# Weighing isotopes with infrared light

A mass spectrometer finds isotope abundances by sorting ions. An infrared spectrometer measures how much light a crystal absorbs in each spectral line. In germanium, an oxygen impurity connects the two measurements.

The oxygen atom sits between two Ge neighbours, and its stretching vibration absorbs near 862 cm⁻¹. To first order, the frequency depends on the sum of the neighbours' masses. A simple spring model gives a downward shift of about 0.33 cm⁻¹ for each added mass unit. With cold, narrow lines about 0.1 cm⁻¹ wide, different sums separate while pairs of equal sum merge.

In the diagram, each cell's area is the probability of one arrangement of neighbours, calculated from the natural abundances for independently filled sites. If all pairs absorb equally strongly, it is also a share of the absorption, meaning the area under a line and not its peak height. Numbers in the coloured cells give the sum of the two mass numbers. White cells belong to the other sums.

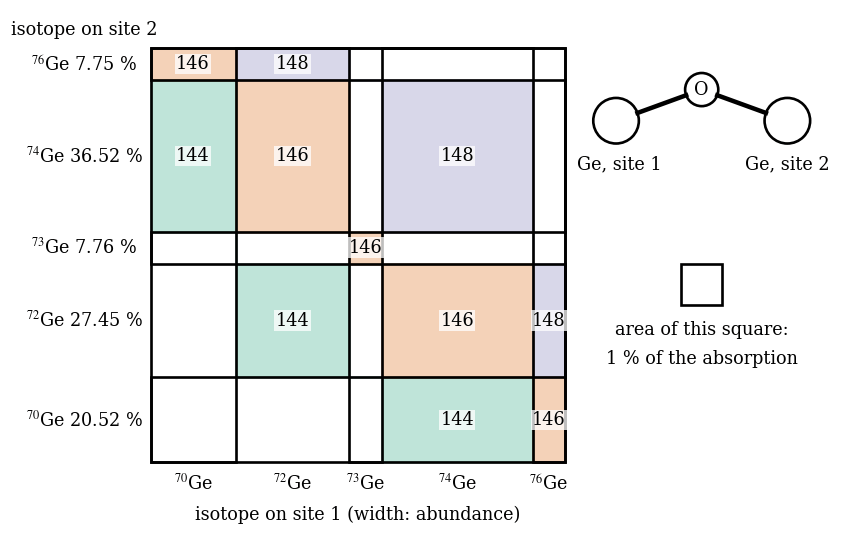

## 1. The largest cell is labelled 148. Why does another line absorb more?

The largest cell is a square on the diagonal that rises from lower left to upper right, where both neighbours are the same isotope. Its side is the widest strip, of width $p$. Where this strip crosses the second-widest one, of width $q$, they make a rectangle of area $pq$. This rectangle has a mirror image across the diagonal, because the two isotopes can exchange sites.

The two rectangles together beat the square when $2pq>p^2$, or $q>p/2$. Compare the strips: the second is clearly wider than half the first. The mixed pair therefore takes 20.0 % of the absorption, against 13.3 % for the square. The two thin 148 cells at the edges raise that line only to 17.6 %.

The most abundant isotope need not set the strongest line, since a mixed pair counts twice.

## 2. How can you get the abundance of ⁷⁰Ge from a single infrared line?

Use the white square in the lower left corner. It is the only cell with sum 140, so this line contains nothing but pairs of ⁷⁰Ge.

Now compare its side with that of the small reference square on the right. The reference square has an area of 1 %, so its side represents an abundance of $\sqrt{0.01}=10\,\%$. The corner square's side is about twice as long. Its line should therefore take about 4 % of the absorption, and the abundance is about 20 %, in agreement with the label on its row.

In an experiment you would go the other way: measure the line's share $I_{140}$ and take $\sqrt{I_{140}}$. The square root helps, because a small relative error in the share becomes only half as large in the abundance.

## 3. Can the lines with odd sums reveal the abundance of ⁷³Ge?

Yes. It is the only isotope with an odd mass number, so an odd sum needs exactly one ⁷³Ge neighbour. On the diagram, these arrangements form a white cross: the ⁷³Ge row and column without the small coloured cell where they meet.

Let $p$ now be the abundance of ⁷³Ge. Each strip has area $p$, and the central cell, of area $p^2$, must be removed from both. The total share of the odd lines is

$$
f=2p-2p^2=2p(1-p).
$$

For the abundances drawn here, $f=0.1432$. Solving for $p$ gives

$$
p=\frac{1\pm\sqrt{1-2f}}{2}=0.0776\quad\text{or}\quad0.9224.
$$

The odd lines alone cannot choose between these values, since exchanging $p$ and $1-p$ leaves $f$ unchanged. The even lines can. With 92 % ⁷³Ge, the central cell would fill about 85 % of the diagram, and line 146 would dominate everything. The natural pattern has no such line, so $p=7.76\,\%$.

## 4. Could two crystals give the same mass spectrum but different infrared spectra?

Imagine a second crystal with the same overall abundances, but built from large regions that each contain one pure isotope. Oxygen is spread evenly through it, and the boundaries between regions are too few to matter. Dissolve either crystal completely, and a mass spectrometer finds the same composition.

In the infrared, the second crystal loses every cell off the diagonal, because unlike isotopes are no longer neighbours. The five diagonal cells remain, but their shares change from $p_A^2$ to $p_A$, where $p_A$ is the abundance of isotope $A$: an oxygen atom in a pure region has the second neighbour fixed by the first.

Follow three lines:

- **Line 140** grows from 4.2 % to 20.5 %.
- **Line 142** vanishes, since both its cells lie off the diagonal.
- **Line 146** keeps only its smallest cell. Its share falls from 23.8 % to 7.8 %, although no isotope has been added or removed.

The methods of questions 2 and 3 would now fail. The square root of the 140 share would give 45 % ⁷⁰Ge, and the missing odd lines would suggest no ⁷³Ge at all. Mass spectrometry of the dissolved crystal counts atoms; the oxygen lines count neighbouring pairs. When the two agree through the products $p_Ap_B$, they support a random mixture of isotopes on the scale of a single bridge.